# Ion-matrix sheaths on cylinders and spheres

A target in a plasma is stepped to a negative voltage. Electrons leave its surroundings, the ions stay behind, and the positive charge left there carries the whole voltage. This page finds how far that charge reaches for a cylinder and for a sphere, then applies the result to a silicon nanowire at −500 V in a PH₃ plasma.

## Premises and conventions

- The target is an equipotential at $-V_0$, with $V_0>0$. The undisturbed plasma is at potential zero.
- All ions are positive and singly charged, with charge $e$. Their charge is smoothed into a uniform density $n_0$, and fields and potentials are those of the smoothed charge.
- Inside the sheath there are no electrons. Outside it the plasma is neutral and free of field. The boundary between the two is sharp.
- The ions have not moved yet and start from rest. Problem 7 relaxes this premise.
- The target emits no electrons.
- $a$ is the target radius, $\rho$ the distance from the axis or centre, and $r$ the value of $\rho$ at the sheath edge. The sheath thickness is $s=r-a$.
- A cylinder is straight, isolated and much longer than $r$, so its end regions are left out. A sphere is isolated.
- $E=d\phi/d\rho$ denotes the strength of the field pointing towards the target.

## Problem 1. The planar sheath as a yardstick

**Task.** Find the sheath thickness $s_0$ on a flat target.

**Solution.** Let $x$ be the distance from the surface. The field vanishes at $x=s_0$. By Gauss's law, the field at $x$ is set by the ion charge between $x$ and the edge:

$$E(x)=\frac{e n_0}{\varepsilon_0}(s_0-x).$$

The potential rises by $V_0$ from the surface to the edge, so

$$V_0=\int_0^{s_0}E\,dx=\frac{e n_0 s_0^2}{2\varepsilon_0},
\qquad
s_0^2=\frac{2\varepsilon_0V_0}{e n_0}. \tag{1}$$

From here on, $s_0$ is shorthand for this combination of voltage and density, whatever the shape of the target.

## Problem 2. The field around a curved target

**Task.** Find $E(\rho)$ for $a\le\rho\le r$ around a cylinder and around a sphere.

**Solution.** Apply Gauss's law to the shell between $\rho$ and $r$. No flux passes its outer face, because the field is zero there. All the flux leaves through the inner face, towards the target.

For a length $L$ of cylinder, the shell holds the charge $e n_0\pi(r^2-\rho^2)L$ and its inner face has the area $2\pi\rho L$. Hence

$$E_{\rm cyl}(\rho)=\frac{e n_0}{2\varepsilon_0}\left(\frac{r^2}{\rho}-\rho\right). \tag{2}$$

For a sphere, the charge is $\tfrac{4}{3}\pi e n_0(r^3-\rho^3)$ and the area is $4\pi\rho^2$. Hence

$$E_{\rm sph}(\rho)=\frac{e n_0}{3\varepsilon_0}\left(\frac{r^3}{\rho^2}-\rho\right). \tag{3}$$

Both fields vanish at $\rho=r$, as required.

## Problem 3. The edge equation of the cylinder

**Task.** Relate $r$ to $a$ and $s_0$.

**Solution.** Integrate (2) from the surface to the edge:

$$V_0=\frac{e n_0}{2\varepsilon_0}\int_a^r\left(\frac{r^2}{\rho}-\rho\right)d\rho
=\frac{e n_0}{2\varepsilon_0}\left[r^2\ln\frac ra-\frac{r^2-a^2}{2}\right].$$

Multiplication by $2\varepsilon_0/(e n_0)$ turns the left side into $s_0^2$:

$$\boxed{\,s_0^2=r^2\ln\frac ra-\frac{r^2-a^2}{2}\,}\qquad\text{(cylinder)}. \tag{4}$$

The potential follows from the same integral, taken from $\rho$ to $r$:

$$\phi(\rho)=-\frac{e n_0}{2\varepsilon_0}\left[r^2\ln\frac r\rho-\frac{r^2-\rho^2}{2}\right].$$

It satisfies Poisson's equation $\rho^{-1}(\rho\phi')'=-e n_0/\varepsilon_0$, where a prime means $d/d\rho$.

## Problem 4. The edge equation of the sphere

**Task.** Do the same for the sphere.

**Solution.** Integrate (3):

$$V_0=\frac{e n_0}{3\varepsilon_0}\left[r^3\left(\frac1a-\frac1r\right)-\frac{r^2-a^2}{2}\right]
=\frac{e n_0}{3\varepsilon_0}\left[\frac{r^3}{a}-\frac{3r^2}{2}+\frac{a^2}{2}\right].$$

The factor $2\varepsilon_0/(e n_0)$ now leaves $2/3$ in front:

$$\boxed{\,s_0^2=\frac23\left(\frac{r^3}{a}-\frac{3r^2}{2}+\frac{a^2}{2}\right)\,}\qquad\text{(sphere)}. \tag{5}$$

## Problem 5. One root, its order and its flat limit

**Task.** Show that (4) and (5) each fix one edge $r\ge a$. Compare the three geometries at equal $s_0$, and find the first effect of curvature.

**Solution.** Regard the right sides of (4) and (5) as functions $F(r)$ at fixed $a$. The planar counterpart is $F_{\rm pl}=(r-a)^2$. All three vanish at $r=a$. Their derivatives are

$$F_{\rm pl}'=2r\left(1-\frac ar\right),\qquad
F_{\rm cyl}'=2r\ln\frac ra,\qquad
F_{\rm sph}'=2r\left(\frac ra-1\right).$$

For $r>a$ each derivative is positive, and each $F$ grows without bound. Every $s_0$ therefore belongs to one $r\ge a$.

To compare them, integrate $1/t^2<1/t<1$ from $t=1$ to $t=r/a$. This gives

$$1-\frac ar<\ln\frac ra<\frac ra-1 .$$

So $F_{\rm sph}$ rises fastest and $F_{\rm pl}$ slowest. The faster function reaches the same $s_0^2$ at a smaller radius:

$$r_{\rm sph}<r_{\rm cyl}<a+s_0 .$$

For weak curvature put $u=s/a$ and $v=s_0/a$. Expansion of (4) and (5) gives

$$v^2=u^2+\frac{\kappa}{3}u^3+O(u^4),\qquad \kappa=1\ \text{(cylinder)},\quad \kappa=2\ \text{(sphere)}.$$

Solving for $u$ order by order yields

$$s=s_0\left[1-\frac{\kappa}{6}\frac{s_0}{a}+O\!\left(\frac{s_0^2}{a^2}\right)\right].$$

The planar thickness returns as $s_0/a\to0$, and the first correction for the sphere is twice that for the cylinder.

## Problem 6. Solving for the edge

**Task.** Write $r$ explicitly for both shapes. For the cylinder, find how $r$ responds to a change of $a$.

**Solution, cylinder.** Move the constant term of (4) to the left and double the equation:

$$2s_0^2-a^2=r^2\left(2\ln\frac ra-1\right).$$

Let $w=2\ln(r/a)-1$, so that $r^2=a^2e^{1+w}$. Here $e$ under an exponent is Euler's number. Then

$$w\,e^{w}=\frac{1}{\exp(1)}\left(\frac{2s_0^2}{a^2}-1\right).$$

The Lambert function $W$ inverts $w e^w$. Since $r\ge a$ means $w\ge-1$, its principal branch applies:

$$r=a\exp\left\{\frac12\left[1+W\!\left(\frac{2s_0^2/a^2-1}{\exp(1)}\right)\right]\right\}. \tag{6}$$

At $s_0=0$ the argument is $-1/\exp(1)$, where $W=-1$, and (6) returns $r=a$.

**Solution, sphere.** Put $r/a=\tfrac12+y$ in (5). The quadratic term cancels, leaving

$$4y^3-3y=\frac{6s_0^2}{a^2}-1 .$$

The identity $\cosh3\theta=4\cosh^3\theta-3\cosh\theta$ solves this when the right side is at least 1:

$$r=a\left\{\frac12+\cosh\left[\frac13\,\mathrm{arcosh}\left(\frac{6s_0^2}{a^2}-1\right)\right]\right\},\qquad s_0^2\ge\frac{a^2}{3}. \tag{7}$$

For $s_0^2<a^2/3$, replace $\cosh$ by $\cos$ and $\mathrm{arcosh}$ by $\arccos$. The cosine form starts at $r=a$ and joins (7) at $r=\tfrac32a$.

**Response to the radius.** Hold $s_0$ fixed and differentiate (4). The $a$-derivative of the right side is $-(r^2-a^2)/a$ and the $r$-derivative is $2r\ln(r/a)$. Hence

$$\frac{d\ln r}{d\ln a}=\frac{1-a^2/r^2}{2\ln(r/a)}. \tag{8}$$

For $r\gg a$ the denominator is a large logarithm, so the edge depends weakly on the thickness of a thin wire.

## Problem 7. Matrix dose and the first ions to move

**Task.** (a) Find the ion dose stored in the sheath of a cylinder. (b) The ions near a thin wire feel the strongest field. Find which ions have moved appreciably at a time $t$ after the step. (c) Bound the effect of their motion on the edge.

**Solution (a).** The sheath holds $n_0\pi(r^2-a^2)$ ions per length. Spread over the surface $2\pi a$ per length, they amount to

$$D=\frac{n_0(r^2-a^2)}{2a}=\frac{\varepsilon_0E(a)}{e}. \tag{9}$$

The second form follows from (2). An ion that starts at rest in a radial field moves along the radius and lands on the wire. $D$ is therefore the dose delivered by the ions that lay inside the initial edge. Ions collected later from beyond that edge are not included. For a flat target the same count gives $n_0s_0$.

**Solution (b).** Let $M$ be the ion mass and $\omega^2=e^2n_0/(\varepsilon_0M)$. The initial acceleration is $eE(\rho)/M$. To leading order in $t$, the inward displacement $\delta$ obeys

$$\frac{\delta}{\rho}=\frac{eE(\rho)t^2}{2M\rho}=\frac{\omega^2t^2}{4}\left(\frac{r^2}{\rho^2}-1\right).$$

The ratio grows towards the wire. It equals a chosen tolerance $\eta$ at

$$\rho=b=\frac{r}{\sqrt{1+4\eta/(\omega^2t^2)}}. \tag{10}$$

Ions that start outside $b$ have moved by a smaller fraction than $\eta$, to this order. The bound below applies when $b>a$.

**Solution (c).** Keep the ions beyond $b$ in place and let those inside move inwards. In the extreme case the wire has absorbed them all. Let $r_1$ be the edge in that case. For $\rho<b$ the charge between $\rho$ and the edge no longer depends on $\rho$, so

$$s_0^2=\int_a^b\frac{r_1^2-b^2}{\rho}\,d\rho+\int_b^{r_1}\left(\frac{r_1^2}{\rho}-\rho\right)d\rho
=r_1^2\ln\frac{r_1}{a}-\frac{r_1^2-b^2}{2}-b^2\ln\frac ba .$$

This has the form of (4) with a changed constant, and the substitution of Problem 6 gives

$$r_1=a\exp\left\{\frac12\left[1+W\!\left(\frac{2s_0^2-b^2+2b^2\ln(b/a)}{a^2\exp(1)}\right)\right]\right\}. \tag{11}$$

While the inner ions are in flight, the charge between any $\rho$ and a fixed edge lies between its initial value and its value in the extreme case. The voltage across the sheath does too. Since that voltage increases with the edge radius, the true edge lies between $r$ and $r_1$.

## Problem 8. A silicon nanowire in a PH₃ plasma

**Task.** A free-standing silicon nanowire is held at −500 V in a PH₃ plasma. Take an assumed wire radius of 50 nm and an assumed ion density of 10¹⁶ m⁻³. Treat all ions as PH₃⁺ with mass 33.998 amu. Find the sheath edge, the surface field and the matrix dose, and check the premise of resting ions.

**Solution.** The numbers belong to this model. Silicon enters through the premise of an equipotential surface.

**Yardstick.** Equation (1) gives $s_0=$ 2.35 mm.

**Edge.** Equation (6) gives $r=$ 0.777 mm, which is 0.331 times $s_0$. The wire must be much longer than this $r$ for the cylinder model to apply. In units of the wire radius, the edge lies at $r/a=$ 1.55 × 10⁴.

**Field and dose.** Equations (2) and (9) give $E(a)=$ 1.09 V/nm and $D=$ 6.04 × 10¹² cm⁻². Each PH₃⁺ ion brings one phosphorus atom, so $D$ is also the phosphorus dose that arrives from the initial sheath. A flat target would receive $n_0s_0=$ 2.35 × 10⁹ cm⁻² from its own initial sheath. The wire has a smaller sheath but a larger dose, because ions from a wide cylinder converge on a narrow surface.

**Effect of wire radius.** The same formulas with two further assumed radii give:

| $a$ (nm) | $r$ (mm) | $E(a)$ (V/nm) | $D$ (cm⁻²) |
|---|---|---|---|
| 50 | 0.777 | 1.09 | 6.04 × 10¹² |
| 200 | 0.839 | 0.319 | 1.76 × 10¹² |
| 1000 | 0.934 | 0.0789 | 4.36 × 10¹¹ |

For the first wire, (8) gives $d\ln r/d\ln a=$ 0.0518. The edge moves little with the radius, while the dose falls as the wire gets thicker.

**Resting ions.** Take an assumed delay of 1 ns after an ideal voltage step and a tolerance $\eta=$ 0.1. Equation (10) gives $b=$ 27.8 µm. The ions inside $b$ are a fraction 0.00128 of all ions in the sheath. If the wire has already absorbed every one of them, (11) moves the edge outwards by a relative amount of 3.87 × 10⁻⁴. The inner ions therefore leave their places early without displacing the edge appreciably.

**A sphere for comparison.** At the same voltage and density, take a conducting sphere and a long rod, both of assumed radius 1 mm. Equation (7) gives a sheath thickness of 1.63 mm on the sphere, and (6) gives 1.94 mm on the rod. The flat target has 2.35 mm. The three values follow the order derived in Problem 5.

The sheath on a sphere is thinner than that on a cylinder of the same radius, and both are thinner than the sheath on a flat target. The figure shows the thickness $s$ against the target radius $a$, with the voltage held at −500 V and the ion density at 10¹⁶ m⁻³. Both curves rise towards the planar value $s_0$ as the radius grows, and the sphere falls further below it at small radii.

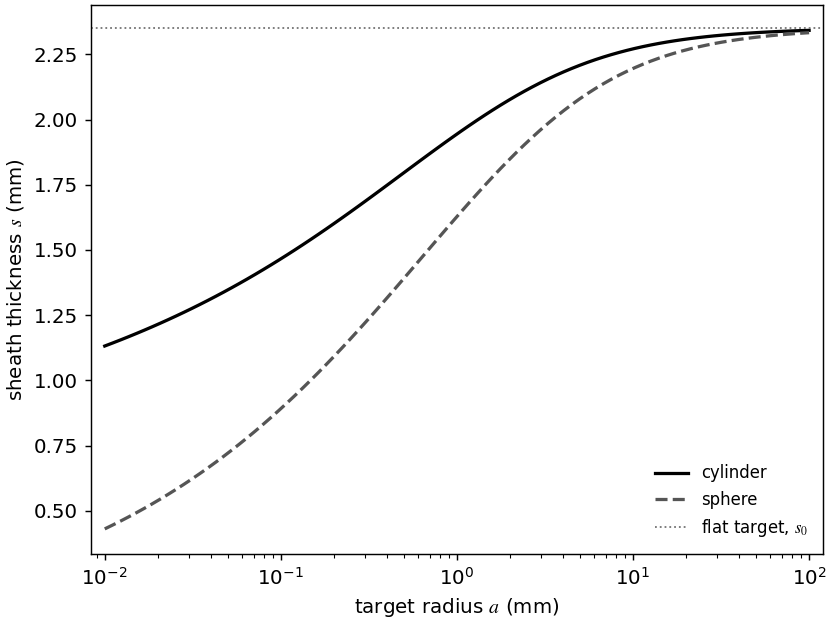

